# Area rule for the oxygen potential of an oxide

**Student:** I want the Gibbs energy of formation of an oxide such as CeO$_2$, and all I have is a curve: the oxygen pressure in equilibrium with the solid at each oxygen content. A pressure curve tells me when an oxide gains or loses oxygen. Why should it also contain an energy?

**Lecturer:** Because the logarithm of that pressure is, up to constants, the slope of the Gibbs energy against oxygen content. Integrating a slope gives a difference of heights. The claim to be derived is

$$\Delta_f G(\mathrm{MO}_x)=\frac12\int_0^x RT\ln\frac{p(z)}{p^\circ}\,dz ,$$

per mole of M, where $z$ is the number of oxygen atoms per M atom and $p(z)$ the equilibrium pressure of O$_2$.

## Premises

**Student:** Then state what is held fixed. Oxygen pressure is a pressure, so "fixed pressure" sounds like a contradiction.

**Lecturer:** Two different pressures are involved. The premises are these.

1. The temperature $T$ and the total pressure $P$ on the solid are fixed. An inert carrier gas, argon, makes up the difference between $P$ and the partial pressure of oxygen.
2. The condensed material holds one mole of M throughout. Oxygen is the one component it exchanges with the gas.
3. The material is bulk matter: its Gibbs energy is additive over its parts, without surface, interface or strain terms.
4. $G(z)$ is the Gibbs energy of the equilibrium state of this material at content $z$, whether that state is one phase or a mixture. It is continuous for $0\le z\le x$, and $G(0)$ belongs to the pure metal.
5. Oxygen gas is ideal, with chemical potential per mole of O$_2$

$$\mu_{\mathrm{O_2}}=\mu^\circ(T)+RT\ln\frac{p}{p^\circ},\qquad p^\circ=1\ \text{bar}.$$

The formation reaction is $\mathrm{M}+\tfrac{x}{2}\mathrm{O_2}\to\mathrm{MO}_x$, with both solids at $T$ and $P$ and the oxygen at $T$ and $p^\circ$. Its Gibbs energy is therefore

$$\Delta_f G(\mathrm{MO}_x)=G(x)-G(0)-\frac{x}{2}\mu^\circ .$$

For $P=p^\circ$ this is the standard Gibbs energy of formation.

## From pressure to slope

**Student:** Now connect the gas to $G(z)$.

**Lecturer:** Move $dz$ moles of oxygen atoms from the gas into the solid. The gas loses $dz/2$ moles of O$_2$, so the total Gibbs energy changes by

$$dG_{\text{tot}}=\left(G'(z)-\tfrac12\mu_{\mathrm{O_2}}\right)dz .$$

At fixed $T$ and $P$, equilibrium requires that neither sign of $dz$ lowers $G_{\text{tot}}$. Where $G$ has a derivative, the bracket must vanish:

$$G'(z)=\tfrac12\mu^\circ+\tfrac12RT\ln\frac{p(z)}{p^\circ}.$$

The factor $\tfrac12$ comes from counting atoms in the solid and molecules in the gas. It is convenient to name the oxygen potential, counted per mole of O$_2$,

$$\Phi(z)=RT\ln\frac{p(z)}{p^\circ}=2G'(z)-\mu^\circ .$$

**Student:** Over a very stable oxide $p(z)$ may come out absurdly small. I object to basing an energy on a pressure that nobody can set with a valve.

**Lecturer:** The last equality defines $\Phi$ from the slope $G'(z)$ for the solid and the constant $\mu^\circ(T)$, and $p(z)$ is then another way to write $\Phi$. A different gas can impose the same potential. Suppose hydrogen and water vapour exchange oxygen with the solid and neither molecule dissolves in it. Equilibrium of $\mathrm{H_2}+\mathrm{O(solid)}\rightleftharpoons\mathrm{H_2O}$ gives $G'(z)=\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}}$, and so

$$\Phi=2(\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}})-\mu^\circ .$$

The ratio of two gases sets $\Phi$ without any O$_2$ being metered. The same definition covers contents at which $p(z)$ would exceed $P$: the slope still exists, although an oxygen gas at total pressure $P$ cannot impose it.

## From slope to area

**Student:** You'll now integrate $G'$. But $G$ has corners wherever a compound of sharp composition appears, and near the pure metal I expect the logarithm to run to $-\infty$. Is the integral legitimate?

**Lecturer:** Both concerns are settled by convexity. Take two contents $z_a<z_b$ and a fraction $f$ between 0 and 1. A material with mean content $z=(1-f)z_a+fz_b$ may consist of two separate parts, with $1-f$ moles of M at content $z_a$ and $f$ moles at $z_b$. By additivity, this arrangement has Gibbs energy $(1-f)G(z_a)+fG(z_b)$. The equilibrium state has the lowest Gibbs energy available, hence

$$G(z)\le(1-f)G(z_a)+fG(z_b).$$

So $G$ is convex. A convex function that is continuous on a closed interval has a derivative except at countably many points, and it is the integral of that derivative. Corners contribute no area. If the slope diverges at an end, the integral still converges, because $G$ is finite and continuous there. Therefore

$$G(x)-G(0)=\int_0^xG'(z)\,dz=\frac{x}{2}\mu^\circ+\frac12\int_0^x\Phi(z)\,dz .$$

Subtracting $\tfrac{x}{2}\mu^\circ$ gives

$$\boxed{\;\Delta_fG(\mathrm{MO}_x)=\frac12\int_0^xRT\ln\frac{p(z)}{p^\circ}\,dz\;}$$

**Student:** What if the compound MO$_x$ isn't stable at that temperature?

**Lecturer:** Then premise 4 matters. $G(x)$ is the Gibbs energy of the equilibrium mixture with overall content $x$, and the area gives the formation energy of that mixture. The unstable compound lies higher, since the mixture is the minimum. When MO$_x$ is the stable phase at content $x$, the area belongs to the compound itself.

## Two-phase regions

**Student:** Next difficulty. Suppose that between Ce$_2$O$_3$ and CeO$_2$ I have a mixture of two solids. What is "the" pressure at a content where no single phase exists?

**Lecturer:** Let the coexisting phases have contents $z_a$ and $z_b$. Adding oxygen changes their amounts and leaves their compositions alone. With $f=(z-z_a)/(z_b-z_a)$,

$$G(z)=(1-f)G(z_a)+fG(z_b),\qquad G'(z)=\frac{G(z_b)-G(z_a)}{z_b-z_a}.$$

The slope doesn't depend on $z$, so the pressure is constant across the region. This is the plateau. Its potential is

$$\Phi_{ab}=\frac{2\,[G(z_b)-G(z_a)]}{z_b-z_a}-\mu^\circ ,$$

which is the Gibbs energy of the reaction that takes up one mole of O$_2$:

$$\frac{2}{z_b-z_a}\,\mathrm{MO}_{z_a}+\mathrm{O_2}\to\frac{2}{z_b-z_a}\,\mathrm{MO}_{z_b}.$$

**Student:** And at the compound between two plateaus? The curve jumps there. Which value do I use?

**Lecturer:** For the area, any value, since one point has no width. For stability, the whole jump counts. At a corner of $G$, equilibrium requires that adding oxygen doesn't lower $G_{\text{tot}}$ and that removing it doesn't either. This means that $\Phi$ lies between the plateau below and the plateau above. The height of the jump is the compound's stability window.

Now let every phase have a sharp composition, $0=z_0<z_1<\dots<z_N=x$, with plateau $\Phi_i$ between $z_{i-1}$ and $z_i$. The area is a sum of rectangles:

$$\Delta_fG(\mathrm{MO}_x)=\frac12\sum_{i=1}^N(z_i-z_{i-1})\,\Phi_i .$$

For a model of cerium whose only phases are Ce, Ce$_2$O$_3$ and CeO$_2$, the contents are 0, $3/2$ and 2. With $\Phi_1$ for Ce/Ce$_2$O$_3$ and $\Phi_2$ for Ce$_2$O$_3$/CeO$_2$,

$$\Delta_fG(\mathrm{CeO_2})=\tfrac34\Phi_1+\tfrac14\Phi_2 .$$

**Student:** I'd have taken the plain average of the two steps. Why is the first step worth three times the second?

**Lecturer:** Count the oxygen. One mole of cerium takes up $\tfrac34$ mole of O$_2$ on the first plateau and $\tfrac14$ mole on the second:

$$\mathrm{Ce}+\tfrac34\mathrm{O_2}\to\tfrac12\mathrm{Ce_2O_3},\qquad \tfrac12\mathrm{Ce_2O_3}+\tfrac14\mathrm{O_2}\to\mathrm{CeO_2}.$$

Each $\Phi_i$ is an energy per mole of O$_2$, so it must be multiplied by the moles of O$_2$ taken up on its plateau.

## What the fixed sum forbids

**Student:** You call the weighted sum fixed. Fixed against what? A change in the stability of Ce$_2$O$_3$ must move both plateaus.

**Lecturer:** It does, in opposite directions. Keep $T$, $P$, the metal and CeO$_2$ as they are, and raise the Gibbs energy of Ce$_2$O$_3$ by $\varepsilon$ per mole of Ce. The plateau formula gives

$$\Phi_1\to\Phi_1+\tfrac43\varepsilon,\qquad \Phi_2\to\Phi_2-4\varepsilon .$$

The weighted sum changes by $\tfrac34\cdot\tfrac43\varepsilon-\tfrac14\cdot4\varepsilon=0$. The end points fix the area, and the intermediate phase redistributes it.

**Student:** Then I could raise $\varepsilon$ until the two plateaus meet.

**Lecturer:** Yes, and there Ce$_2$O$_3$ loses its window. Setting the shifted potentials equal gives

$$\varepsilon^*=\tfrac{3}{16}(\Phi_2-\Phi_1).$$

The common value is the potential of a direct equilibrium between Ce and CeO$_2$,

$$\Phi_d=\tfrac34\Phi_1+\tfrac14\Phi_2,\qquad p_d=p_1^{3/4}\,p_2^{1/4}.$$

It equals $\Delta_fG(\mathrm{CeO_2})$, because forming one mole of CeO$_2$ consumes one mole of O$_2$.

**Student:** So if I want metal from CeO$_2$, I bring the gas just below $\Phi_d$. The formation energy says that is enough.

**Lecturer:** It is enough to make metal more stable than CeO$_2$. It doesn't make metal more stable than Ce$_2$O$_3$. Let a large gas supply hold the potential at $\Phi$. Per mole of M, the total Gibbs energy relative to pure metal is

$$\omega(z)=G(z)-G(0)-\frac z2(\mu^\circ+\Phi)=\Delta_fG(\mathrm{MO}_z)-\frac z2\Phi ,$$

and the phase with the lowest $\omega$ is stable. At $\Phi=\Phi_d$ both Ce and CeO$_2$ have $\omega=0$, while Ce$_2$O$_3$ has

$$\omega(\tfrac32)=\tfrac34(\Phi_1-\Phi_d)=-\tfrac{3}{16}(\Phi_2-\Phi_1)=-\varepsilon^* .$$

If $\Phi_1<\Phi_2$, this is negative, and the solid stops at Ce$_2$O$_3$. Metal becomes the stable phase when $\Phi$ falls below $\Phi_1$. The formation energy of CeO$_2$ fixes a mean of the two thresholds, and full reduction has to pass the lower one.

## Phases with a range of composition

**Student:** Your rectangles need sharp phases. Suppose the metal dissolves some oxygen and CeO$_2$ can lack some. Does the weighted sum survive?

**Lecturer:** The area rule survives, and the rectangles gain edges. Take a model with two edge laws.

- The metal dissolves oxygen as a dilute ideal solution of atoms up to $z=s$, so that $z\propto p^{1/2}$. Matching the first plateau at $z=s$ gives $\Phi=\Phi_1+2RT\ln(z/s)$.
- The dioxide is CeO$_{2-\delta}$ with $\delta$ up to $\delta_0$ and $\delta\propto p^{-1/q}$. Matching the second plateau at $\delta=\delta_0$ gives $\Phi=\Phi_2+qRT\ln(\delta_0/\delta)$.

Ce$_2$O$_3$ stays sharp.

**Student:** Both logarithms diverge, one at the pure metal and one at full stoichiometry.

**Lecturer:** Their areas are finite. Integration by parts gives, for any width $w>0$,

$$\int_0^w\ln\frac uw\,du=\Big[u\ln\frac uw-u\Big]_0^w=-w ,$$

because $u\ln u\to0$ as $u\to0$. The four parts of the area are

$$\begin{aligned}
\tfrac12\int_0^s\Phi\,dz&=\tfrac12s\Phi_1-RTs,\\
\tfrac12\int_s^{3/2}\Phi\,dz&=\tfrac12\left(\tfrac32-s\right)\Phi_1,\\
\tfrac12\int_{3/2}^{2-\delta_0}\Phi\,dz&=\tfrac12\left(\tfrac12-\delta_0\right)\Phi_2,\\
\tfrac12\int_{2-\delta_0}^{2}\Phi\,dz&=\tfrac12\delta_0\Phi_2+\tfrac q2RT\delta_0 .
\end{aligned}$$

In the last line the variable was changed to $\delta=2-z$. Adding the four lines,

$$\Delta_fG(\mathrm{CeO_2})=\tfrac34\Phi_1+\tfrac14\Phi_2-RTs+\tfrac q2RT\delta_0 .$$

**Student:** Why do the two corrections have opposite signs?

**Lecturer:** Oxygen dissolved in the metal enters at potentials below the first plateau, which lowers the area. The last oxygen entering the dioxide does so at potentials above the second plateau, which raises it. With such edges, the plateaus alone no longer give the formation energy, and the single-phase parts of the curve have to be included.

## Numerical illustration: from cerium to CeO$_2$

**Student:** Put numbers in.

**Lecturer:** Take a model cerium–oxygen system at 1000 K and $P=p^\circ=1$ bar, with Ce, Ce$_2$O$_3$ and CeO$_2$ as its phases. The plateau potentials are assumed: $\Phi_1=$ −1000 kJ/mol and $\Phi_2=$ −550 kJ/mol, per mole of O$_2$. The results are therefore the model's. First let all phases be sharp.

| Equilibrium | Range of $z$ | $\Phi$ in kJ/mol | $\log_{10}(p/p^\circ)$ |
|---|---|---|---|
| Ce / Ce$_2$O$_3$ | 0 to 3/2 | −1000 | -52.2 |
| Ce$_2$O$_3$ / CeO$_2$ | 3/2 to 2 | −550 | -28.7 |
| Ce / CeO$_2$, metastable | 0 to 2 | -887.5 | -46.4 |

The two rectangles contribute

- $\tfrac34\Phi_1=$ -750.0 kJ/mol,
- $\tfrac14\Phi_2=$ -137.5 kJ/mol,

and their sum is $\Delta_fG(\mathrm{CeO_2})=$ -887.5 kJ per mole of Ce.

**Student:** My plain average would have been -775.0 kJ/mol.

**Lecturer:** That gives both steps the same amount of oxygen, and it misses the area by 112.5 kJ/mol. Now try your reduction recipe. At $\Phi_d$, Ce$_2$O$_3$ lies 84.4 kJ per mole of Ce below both the metal and CeO$_2$. To make metal stable, $\log_{10}(p/p^\circ)$ must fall by a further 5.9.

The lines of Ce and CeO$_2$ cross at $\Phi_d$, but the line of Ce$_2$O$_3$ runs below their crossing. Plotted is $\omega$ against the imposed potential $\Phi$ for the three sharp phases, with $T=$ 1000 K, $\Phi_1=$ −1000 kJ/mol and $\Phi_2=$ −550 kJ/mol held fixed. The lowest line marks the stable phase: Ce below $\Phi_1$, Ce$_2$O$_3$ between $\Phi_1$ and $\Phi_2$, and CeO$_2$ above $\Phi_2$.

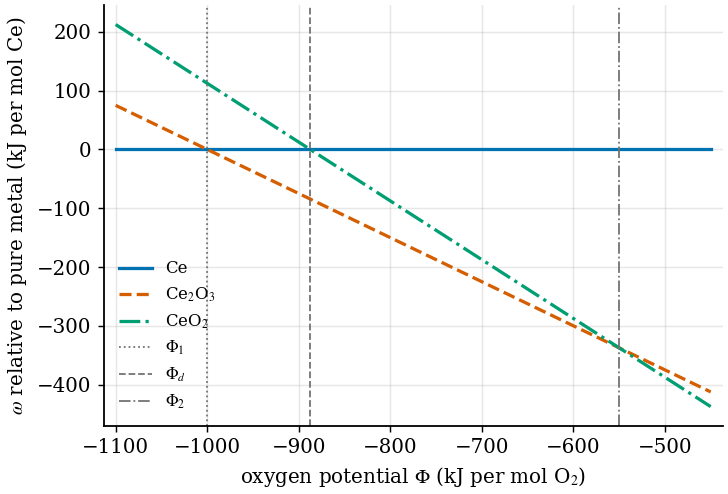

**Student:** And with the edges?

**Lecturer:** Keep the two plateau potentials and assume $s=$ 0.01, $\delta_0=$ 0.05 and $q=$ 6. The metal edge contributes $-RTs=$ -0.08 kJ/mol, and the dioxide edge contributes $\tfrac q2RT\delta_0=$ 1.25 kJ/mol. The whole area is then

$\Delta_fG(\mathrm{CeO_2})=$ -886.34 kJ per mole of Ce.

In this model the edges together change the result by less than one hundredth of its size.